# Shot noise and the Fano factor of atomic junctions

**Conventions.** The elementary charge is $e>0$, and $k$ is Boltzmann's constant. The electrochemical potential for electrons is higher by $eV>0$ in the left lead than in the right one, and $I>0$ is the magnitude of the mean current. Channels are spin-resolved: each spin direction counts as its own channel $n$ with transmission $0\le\tau_n\le1$. If $Q$ is the charge transferred in a long time $t_0$, the one-sided zero-frequency noise is

$$S=\lim_{t_0\to\infty}\frac{2\,\mathrm{Var}(Q)}{t_0}.$$

**Premises.** Electrons scatter elastically and without interaction. The leads are in equilibrium, each at temperature $T$, and the $\tau_n$ are constant over the energies that contribute. In time $t_0$ an energy interval $dE$ supplies $t_0\,dE/h$ independent incoming modes per channel from each side.

## Problem 1. One mode

Two incoming modes of equal energy, one from each lead, meet a scatterer of transmission $\tau$. Their mean occupations are $f_L$ and $f_R$. Find the mean and the variance of the number $N$ of electrons transferred from left to right.

### Solution

Let $a_L,a_R$ annihilate the incoming electrons. With the scattering phases absorbed in these operators, the mode leaving into the left lead is

$$b=\sqrt{1-\tau}\,a_L+\sqrt{\tau}\,a_R .$$

The transferred number is what entered from the left minus what returned there:

$$N=a_L^\dagger a_L-b^\dagger b=\tau(n_L-n_R)-\sqrt{\tau(1-\tau)}\,(a_L^\dagger a_R+a_R^\dagger a_L),$$

where $n_L=a_L^\dagger a_L$ and $n_R=a_R^\dagger a_R$. The leads are uncorrelated, so the cross terms average to zero and

$$\langle N\rangle=\tau(f_L-f_R).$$

For the second moment, take the four occupation states $|n_L,n_R\rangle$ in turn.

- $N|0,0\rangle=0$ and $N|1,1\rangle=0$. Two electrons entering from opposite sides fill both outgoing modes, which leaves no net transfer.
- $N|1,0\rangle$ has components of magnitude $\tau$ and $\sqrt{\tau(1-\tau)}$ on two orthogonal states. Its squared norm is $\tau^2+\tau(1-\tau)=\tau$. The same holds for $N|0,1\rangle$.

Weighting by the probabilities of the two contributing states gives

$$\langle N^2\rangle=\tau\,[f_L(1-f_R)+f_R(1-f_L)],$$

$$\mathrm{Var}(N)=\tau\,[f_L(1-f_R)+f_R(1-f_L)]-\tau^2(f_L-f_R)^2 .$$

## Problem 2. The energy integrals

With $f_R(E)=1/(e^{E/kT}+1)$ and $f_L(E)=f_R(E-eV)$, evaluate

$$A=\int[f_L(1-f_R)+f_R(1-f_L)]\,dE,\qquad B=\int(f_L-f_R)^2\,dE,$$

both over all energies.

### Solution

Write $v=eV/kT$. The Fermi functions obey $f_L/(1-f_L)=e^{v}f_R/(1-f_R)$, hence

$$f_L(1-f_R)=e^{v}f_R(1-f_L).$$

The difference of these two products is $f_L-f_R$. Their sum is therefore

$$f_L(1-f_R)+f_R(1-f_L)=\frac{e^v+1}{e^v-1}(f_L-f_R)=(f_L-f_R)\coth\frac v2 .$$

Shifting a Fermi function by $eV$ changes its area by $eV$, so $\int(f_L-f_R)\,dE=eV$ and

$$A=eV\coth\frac{eV}{2kT}.$$

For $B$, expand the square:

$$(f_L-f_R)^2=[f_L(1-f_R)+f_R(1-f_L)]-f_L(1-f_L)-f_R(1-f_R).$$

Since $f(1-f)=-kT\,df/dE$, each of the last two terms integrates to $kT$. Thus

$$B=eV\coth\frac{eV}{2kT}-2kT .$$

## Problem 3. The noise of many channels

Define

$$F=\frac{\sum_n\tau_n(1-\tau_n)}{\sum_n\tau_n}.$$

Derive $S$ in terms of $G$, $I$, $F$ and $T$. Check both bias limits, and bound $F$ by the conductance.

### Solution

The mean of Problem 1, multiplied by $e\,dE/h$ and integrated, gives

$$I=GV,\qquad G=\frac{e^2}{h}\sum_n\tau_n .$$

Variances of independent modes add. With the factor 2 of the one-sided convention,

$$S=\frac{2e^2}{h}\sum_n(\tau_nA-\tau_n^2B)
=\frac{2e^2}{h}\sum_n\left[\tau_n(1-\tau_n)\,eV\coth\frac{eV}{2kT}+2kT\,\tau_n^2\right].$$

The definition of $F$ supplies $\sum\tau_n(1-\tau_n)=F\sum\tau_n$ and $\sum\tau_n^2=(1-F)\sum\tau_n$. Hence

$$\boxed{S=4kTG(1-F)+2eIF\coth\frac{eV}{2kT}}$$

**Zero bias.** As $V\to0$, $\coth(eV/2kT)\to2kT/eV$, and the second term tends to $4kTGF$. The sum is $S=4kTG$, the Johnson–Nyquist noise, whatever the value of $F$.

**Large bias.** For $eV/kT\to\infty$ the hyperbolic cotangent tends to 1 and $4kTG/(2eI)=2kT/eV$ tends to 0. Then $S/(2eI)\to F$, so $F$ measures the noise in units of the Poisson value $2eI$.

How does the noise pass from its thermal value to shot noise as the bias grows? The plot shows $S/(4kTG)$ against $eV/kT$ at fixed $T$ and $G$ for three values of $F$, together with the Poisson value $2eI$ in the same units. All three noise curves start from the Johnson–Nyquist value; with rising bias the curve for $F=1$ joins the Poisson line, the one for $F=1/2$ approaches half that slope, and the one for $F=0$ stays at the thermal level.

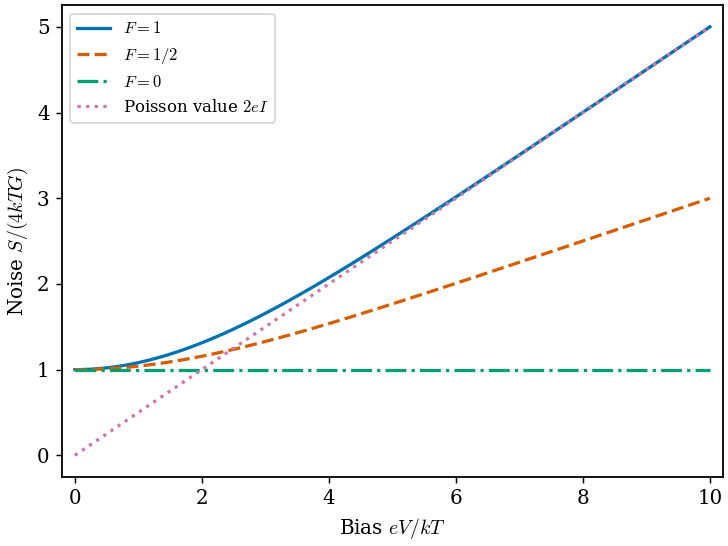

**Bound.** Let $g=Gh/e^2=\sum\tau_n$. Because no $\tau_n$ is negative, $\sum\tau_n^2\le(\sum\tau_n)^2$. It follows that

$$1-g\le F\le1 .$$

A junction with $g\to0$ has $F\to1$, for any number of channels.

## Problem 4. One spin-split channel

One orbital channel has transmissions $\tau_\uparrow$ and $\tau_\downarrow$, with no spin flips. Its polarisation is $P=(\tau_\uparrow-\tau_\downarrow)/(\tau_\uparrow+\tau_\downarrow)$.

(a) Express $F$ by $g$ and $P$.
(b) Find the range of $F$ at fixed $g$.
(c) A made-up reading gives $g=$ 0.8 and $F=$ 0.5. Find $|P|$ and the two transmissions.

### Solution

**(a)** From $g=\tau_\uparrow+\tau_\downarrow$ and the definition of $P$,

$$\tau_{\uparrow,\downarrow}=\frac g2(1\pm P),\qquad \tau_\uparrow^2+\tau_\downarrow^2=\frac{g^2}{2}(1+P^2).$$

Dividing the second relation by $g$ and subtracting from 1 gives

$$\boxed{F=1-\frac g2(1+P^2)}$$

Here $g$ is counted in units of $e^2/h$, so a fully open, unpolarised channel has $g=2$ and $F=0$.

**(b)** $F$ falls as $|P|$ grows. Its largest value, at $P=0$, is $1-g/2$. The smallest value follows from the largest $|P|$ that keeps both transmissions at or below 1.

- For $0<g\le1$, $|P|=1$ is allowed, and the minimum is $F=1-g$.
- For $1\le g\le2$, the larger transmission reaches 1 and the other is $g-1$. The minimum is $F=(g-1)(2-g)/g$.

**(c)** Solving (a) for the polarisation,

$$|P|=\sqrt{\frac{2(1-F)}{g}-1}.$$

The reading gives $|P|=$ 0.500, with transmissions 0.600 and 0.200. Since $F$ contains $P^2$, the noise does not tell which spin direction has the larger transmission.

## Problem 5. Subgap Andreev transport

The right lead is now a superconductor with gap $\Delta$. Take $T=0$ and $eV\ll\Delta$. A spin-independent barrier of transmission $\tau$ per spin stands in the normal conductor in front of an ideal interface. All amplitudes have their Fermi-energy values. Find the Fano factor $F_A=S/(2eI)$ and its limit at low transmission.

### Solution

**Andreev probability.** Let $d,d'$ be the barrier's transmission amplitudes for electrons from the left and from the right, and $r'$ its reflection amplitude on the superconductor's side. Holes at the Fermi energy have the complex-conjugate amplitudes. The interface turns an electron into a hole with amplitude $-ie^{-i\varphi}$ and a hole into an electron with amplitude $-ie^{i\varphi}$.

An incoming electron passes the barrier, is converted, and leaves as a hole after any number of further round trips. Each round trip contributes

$$r'^{*}(-ie^{i\varphi})\,r'(-ie^{-i\varphi})=-(1-\tau).$$

For $0<\tau\le1$ the geometric series gives

$$r_{he}=\frac{d\,d'^{*}(-ie^{-i\varphi})}{1+(1-\tau)},\qquad R_A=|r_{he}|^2=\frac{\tau^2}{(2-\tau)^2}.$$

**Counting.** No quasiparticle enters the superconductor below the gap. Each incoming electron therefore transfers charge $2e$ with probability $R_A$ and charge 0 with probability $1-R_A$. For the two spin directions there are $2eVt_0/h$ attempts, so

$$I=\frac{2eV}{h}\,2eR_A=\frac{4e^2}{h}R_AV,$$

$$S=2\,\frac{2eV}{h}\,(2e)^2R_A(1-R_A)=4eI(1-R_A).$$

Division by $2eI$ yields

$$\boxed{F_A=2(1-R_A)=\frac{8(1-\tau)}{(2-\tau)^2}\;\longrightarrow\;2\quad(\tau\to0)}$$

In this limit the transfers are rare, independent events of charge $2e$.

**A consequence for reading $F$.** $R_A$ rises with $\tau$, so $F_A$ falls steadily from 2 to 0. It passes through 1 where $\tau^2+4\tau-4=0$, that is at $\tau=2(\sqrt2-1)=$ 0.828. A Fano factor of 1 thus belongs to low transmission between normal leads, but to this larger transmission in the subgap Andreev junction.

## Problem 6. Vacuum tunnelling at a fixed current

A model junction consists of a normal metal tip in vacuum above a normal metal wiring line. The current is 100 pA at a bias of 100 mV, and both electrodes are at 300 K.

(a) Show that $F=1$ may be used, and bound the resulting error in $S$.
(b) Find $S$ and interpret the thermal factor.
(c) Find the standard deviation of the current averaged over 1 ms.
(d) If one spin-split channel carries the current, how much can its polarisation change $F$?

### Solution

**(a)** The conductance is $G=I/V=$ 1 nS, which gives $g=Gh/e^2=$ 2.58 × 10⁻⁵. By the bound of Problem 3, $F$ lies between $1-g$ and 1.

Let $S_1=2eI\coth(eV/2kT)$ be the noise at $F=1$. The general formula gives

$$\frac{S_1-S}{S_1}=(1-F)\left[1-\frac{2kT}{eV}\tanh\frac{eV}{2kT}\right].$$

With $1-F\le g$, setting $F=1$ overestimates $S$ by a fraction of at most 1.30 × 10⁻⁵.

**(b)** The ratio $eV/2kT$ is 1.93, and its hyperbolic cotangent is 1.04. The results are:

| Quantity | Value in fA²/Hz |
|---|---|
| Poisson value $2eI$ | 32.0 |
| Noise at this bias, $S_1$ | 33.4 |
| Zero-bias noise $4kTG$ at the same $G$ | 16.6 |

The thermal factor counts electrons that tunnel against the mean current. As $\tau_n\to0$, the terms in $\tau_n^2$ drop out and the two directions form independent Poisson processes with rates $\Gamma_+$ and $\Gamma_-$. Problem 2 gives $\Gamma_+=e^{eV/kT}\Gamma_-$, and the current fixes $e(\Gamma_+-\Gamma_-)=I$. Therefore

$$\Gamma_+=\frac{I/e}{1-e^{-eV/kT}},\qquad \Gamma_-=e^{-eV/kT}\,\Gamma_+ .$$

The forward rate is 6.37 × 10⁸ s⁻¹ and the backward rate 1.33 × 10⁷ s⁻¹. The current contains their difference, the noise $S_1=2e^2(\Gamma_++\Gamma_-)$ their sum.

**(c)** The averaged current is $Q/t_0$, whose variance is $\mathrm{Var}(Q)/t_0^2=S/(2t_0)$ for long $t_0$. The times $h/kT$ and $h/eV$ are both below a millionth of $t_0$, so the long-time form applies. The standard deviation is

$$\sigma_I=\sqrt{\frac{S_1}{2t_0}},$$

which equals 129 fA, or 0.129 % of the mean current.

**(d)** Here $g<1$, so Problem 4 places $F$ between $1-g$ for full polarisation and $1-g/2$ for none. The whole range of $|P|$ changes $F$ by $g/2=$ 1.29 × 10⁻⁵. To distinguish a fully polarised channel from an unpolarised one by its noise at this current, $F$ must be resolved to better than this difference.